Valency rule for adsorption-energy scaling: margin comments

The annotated statement. Let A be an atom whose saturated hydride is AHₓ with x = xmax, so that xmax = 3 for nitrogen. If the metal-dependent part of the binding is proportional to the number of free valences of AHₓ, then over a set of metals

E(AHₓ) = γ E(A) + ξ, γ = (xmax − x)/xmax,

with ξ the same for all metals of the set.

1. On "E"

E(AHₓ) is the energy of the surface with AHₓ on it, minus the energy of the clean surface, minus the energy of a reference for AHₓ. Negative values mean binding relative to that reference. Adsorbates are far enough apart not to interact.

The reference may be the free fragment, or a combination of gas molecules with the same atoms. A change of reference adds a constant cₓ to E(AHₓ), and cₓ contains no property of the metal. Put E′(AHₓ) = E(AHₓ) + cₓ and E′(A) = E(A) + c₀. The rule becomes

E′(AHₓ) = γ E′(A) + ξ + cₓ − γ c₀.

The slope is unchanged and the intercept is not. Two values of ξ can therefore be compared after both have been brought to the same references.

2. On "the number of bonds"

The number meant is n = xmax − x, the count of valence orbitals of A that hydrogen has left free. It is not the number of metal atoms that touch A. The premise behind it is that each hydrogen ties up one valence orbital, and that A–H bonds and lone pairs do not couple to the d states. N, NH and NH₂ then have n = 3, 2 and 1, whatever the site.

The number of metal neighbours enters elsewhere, in the strength of each bond. Let one free orbital couple to d orbitals j, all at one energy, with matrix elements Wⱼ. It couples to the single normalised combination Σⱼ Wⱼ dⱼ / V, where V² = Σⱼ Wⱼ² for real Wⱼ, and to no combination orthogonal to it. A further neighbour with non-zero coupling thus makes V larger if the other couplings stay as they were, with n unchanged.

3. On "the d contribution is proportional to n"

This can be derived from an orbital model with these premises:

(a) After contact with the sp electrons, the n free orbitals lie at one energy εa and hold two electrons each.
(b) The m ≥ n d orbitals lie at εd = εa + Δ with Δ > 0, and hold 2f electrons each, 0 ≤ f < 1.
(c) All orbitals are orthonormal. Couplings act between the two groups and form an m × n matrix W.
(d) Each antibonding state keeps the 2f electrons of the d orbital it came from.

Write the singular value decomposition W = U S Q†. Rotating the adsorbate orbitals by Q and the d orbitals by U leaves the two diagonal blocks unchanged, because each block is a multiple of the unit matrix. What remains is n separate pairs, coupled by the singular values s₁ … sₙ, and m − n d combinations that keep their energy.

A pair has the energies

εa + ½(Δ − R) and εa + ½(Δ + R), R = √(Δ² + 4s²).

Two electrons go down by ½(R − Δ) each and 2f electrons go up by the same amount each. The pair changes its energy by

−(R − Δ) + f(R − Δ) = −(1 − f)(R − Δ).

If the free orbitals couple with equal strength to mutually orthogonal d combinations, then W†W = V² · 1 and every sₖ equals V. The sum over pairs is

E_d = n e, e = −(1 − f)[√(Δ² + 4V²) − Δ].

The proportionality holds here at any coupling strength, since the pairs do not see each other.

4. On what happens when bonds share a d orbital

Suppose that all n orbitals couple with the same V to one single d orbital. Then W has one non-zero singular value, √n V, and

E_d = −(1 − f)[√(Δ² + 4nV²) − Δ].

The function g(u) = √(Δ² + 4u) − Δ is strictly concave with g(0) = 0, so g(nV²) < n g(V²) for n > 1. Shared bonds give less than n times the energy of one bond, and the proportionality is lost.

It returns in the weak-coupling limit. For small s the bracket √(Δ² + 4s²) − Δ has the leading term 2s²/Δ, and Σₖ sₖ² = tr(W†W) is the sum of all squared couplings. Hence to leading order

E_d = −[2(1 − f)/Δ] Σⱼₖ |Wⱼₖ|²,

which is additive over the free orbitals, whether or not they share d orbitals. The premise "proportional to n" therefore holds under either of two conditions: orthogonal equal bonds, or weak coupling with equal squared coupling per free orbital.

5. On "it follows that"

Two further premises are needed. The energy e depends on the metal M but not on x, so that adding hydrogen leaves Δ, V and f of the remaining bonds as they were. The sp contribution σₓ depends on x but not on M. Then

E(AHₓ; M) = σₓ + (xmax − x) e(M),
E(A; M) = σ₀ + xmax e(M).

The second line gives e(M) = [E(A; M) − σ₀]/xmax. Inserted in the first, it yields

E(AHₓ; M) = [(xmax − x)/xmax] E(A; M) + σₓ − [(xmax − x)/xmax] σ₀.

This is the rule, with

γ = (xmax − x)/xmax and ξ = σₓ − γ σ₀.

The metal has one parameter, e(M), and the line is traced out as e varies. At least two metals with different e are needed to define a slope. For x = xmax the slope is zero: the saturated molecule has the same energy on every metal of the set.

6. On "the sp contribution is metal independent"

The premise can be relaxed. Let the sp part vary by δₓ(M), so that σₓ is replaced by σₓ + δₓ(M). The elimination of comment 5 then gives

E(AHₓ; M) = γ E(A; M) + ξ + η(M), η = δₓ − γ δ₀.

If the variation is itself proportional to the free valences, δₓ = (xmax − x) w(M), then η = 0 and the rule stands, because w joins e. An example is a metal-dependent cost of filling each free orbital with its second electron. What the rule requires is that everything metal dependent be proportional to n.

If η does not vanish, a least-squares line through the metals has the slope

b = γ + Σ_M [E(A; M) − Ē] η(M) / Σ_M [E(A; M) − Ē]²,

where Ē is the mean of E(A; M). This follows by inserting the expression for E(AHₓ; M) in the usual slope formula: the term γE(A) gives γ, the constant ξ drops out because the deviations sum to zero, and η gives the rest. For a variation δ(M) common to all x, η = (1 − γ)δ. If δ is lower on the metals that bind A more strongly, the sum in the numerator is positive and the fitted slope exceeds γ for x > 0.

7. On "structure enters only ξ"

Let t label the surface structure. The energies are σₓ(t) + (xmax − x) e(M, t), and the elimination at fixed t gives the same γ with

ξ(t) = σₓ(t) − γ σ₀(t).

The statement concerns the line, not the points. E(A) itself changes with structure through e(M, t) and σ₀(t). If the σ do not depend on t, a change of structure moves a point along one common line. Structures that differ in ξ(t) have separate, parallel lines.

The hidden condition is that A and AHₓ share the same e. Suppose that they sit at different sites and that eₓ(M) = λ e₀(M), with λ the same for all metals. Then

E(AHₓ) = λγ E(A) + σₓ − λγ σ₀,

and structure has entered the slope. With weak coupling and the same coupling to each neighbour, V² is proportional to the number z of neighbours, so λ = zₓ/z₀ at equal Δ and f. For N with three neighbours and NH₂ with two, the slope is 2/3 × 1/3 = 2/9 instead of 1/3. A shift eₓ(M) = e₀(M) + k with constant k, by contrast, adds (xmax − x)k to ξ and leaves the slope alone.

8. On "between atoms the slope is the ratio of valencies"

Let atoms A and B have valencies v_A and v_B and bond energies e_A(M) and e_B(M). A straight line requires a link between the two. Take e_B(M) = κ e_A(M) with κ independent of the metal. Then

E(B) = κ (v_B/v_A) E(A) + σ_B − κ (v_B/v_A) σ_A.

The slope is the ratio of valencies when κ = 1, which is a premise beyond those for the hydrides of one atom. In the weak-coupling form e = −2(1 − f)V²/Δ, κ is independent of the metal if the free orbitals of A and B lie at the same energy and their squared couplings are β_A T(M) and β_B T(M). Then κ = β_B/β_A.

With κ = 1, oxygen against nitrogen has the slope 2/3, the same as NH against N. Both have two free valences, and the two lines can differ only in ξ.

9. On the energy of one hydrogenation step

Consider adsorbed AHₓ + ½ H₂ (gas) → adsorbed AHₓ₊₁. Its energy is E(AHₓ₊₁) − E(AHₓ) plus a gas-phase constant. Since γ falls by 1/xmax for each added hydrogen, the step energy has the slope −1/xmax against E(A), for every x from 0 to xmax − 1. A metal that binds nitrogen more strongly by an energy b makes each of the three steps from N to NH₃ less favourable by b/3.

10. Numerical illustration: NH and NH₂ against N on three metals

Three model metal lines M1, M2 and M3 take the places of Ru, Rh and Fe and carry N, NH and NH₂ left by ammonia as process gas. All parameters below are assumed, so the results are those of the model and not of the three elements. The bonds are orthogonal and equal, as in comment 3, and all species sit at the same type of site. References are the free fragments.

Assumed d parameters:
M1: Δ = 4.0 eV, V = 1.6 eV, f = 0.6
M2: Δ = 3.8 eV, V = 1.5 eV, f = 0.7
M3: Δ = 3.6 eV, V = 1.4 eV, f = 0.8

Assumed sp parts: σ(N) = −4.5 eV, σ(NH) = −3.2 eV, σ(NH₂) = −2.0 eV.

The formula for e gives -0.449, -0.312 and -0.192 eV per bond on M1, M2 and M3. With three, two and one bonds the adsorption energies are:

M1: E(N) = -5.847 eV, E(NH) = -4.098 eV, E(NH₂) = -2.449 eV
M2: E(N) = -5.437 eV, E(NH) = -3.825 eV, E(NH₂) = -2.312 eV
M3: E(N) = -5.076 eV, E(NH) = -3.584 eV, E(NH₂) = -2.192 eV

From M1 and M3, the slope against E(N) is 0.667 for NH and 0.333 for NH₂, that is 2/3 and 1/3. The intercepts are ξ(NH) = -0.200 eV and ξ(NH₂) = -0.500 eV. M2 lies on both lines: 2/3 of its E(N) plus ξ(NH) is -3.825 eV, the value listed for NH.

The model energies of NH and NH₂ on M1, M2 and M3 are compared with the lines of the valency rule, plotted against E(N) for fixed sp parts σ(N) = −4.5 eV, σ(NH) = −3.2 eV and σ(NH₂) = −2.0 eV. All three metals fall on both lines, in the order M1, M2, M3 from left to right, and the line for NH is twice as steep as that for NH₂.

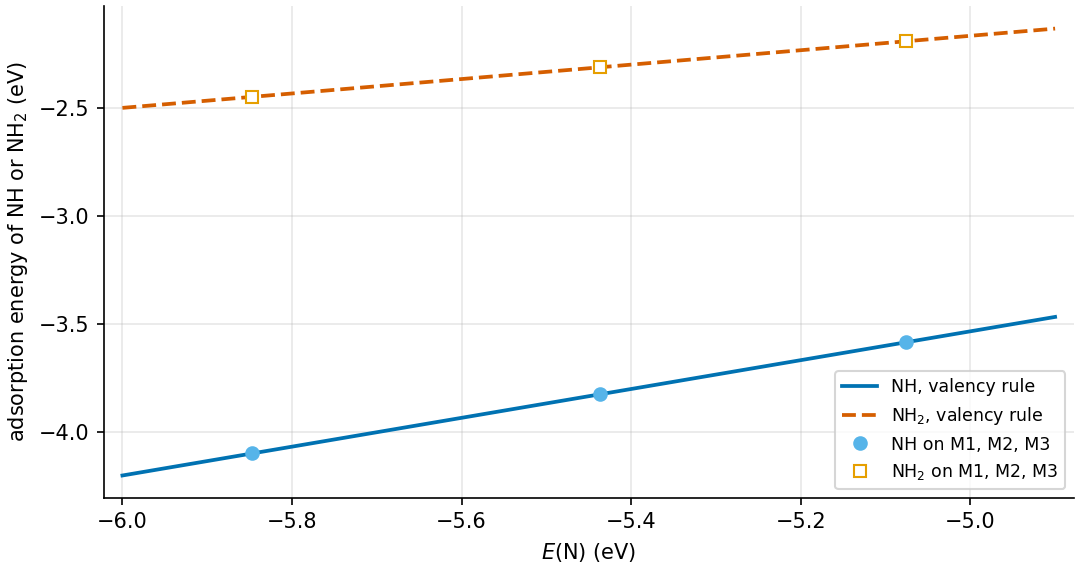

M1 binds N more strongly than M3 by 0.771 eV. By comment 9, the step from N to NH is less favourable on M1 by one third of this, 0.257 eV.

Now let the sp part vary with the metal by assumed amounts δ = −0.06, 0.02 and 0.04 eV on M1, M2 and M3, equal for N, NH and NH₂. Least-squares lines through the three metals then have the slopes 0.706 for NH and 0.411 for NH₂. Both lie above the valency values, as comment 6 requires for a δ that is lowest on the metal that binds N most strongly and highest on the one that binds it least.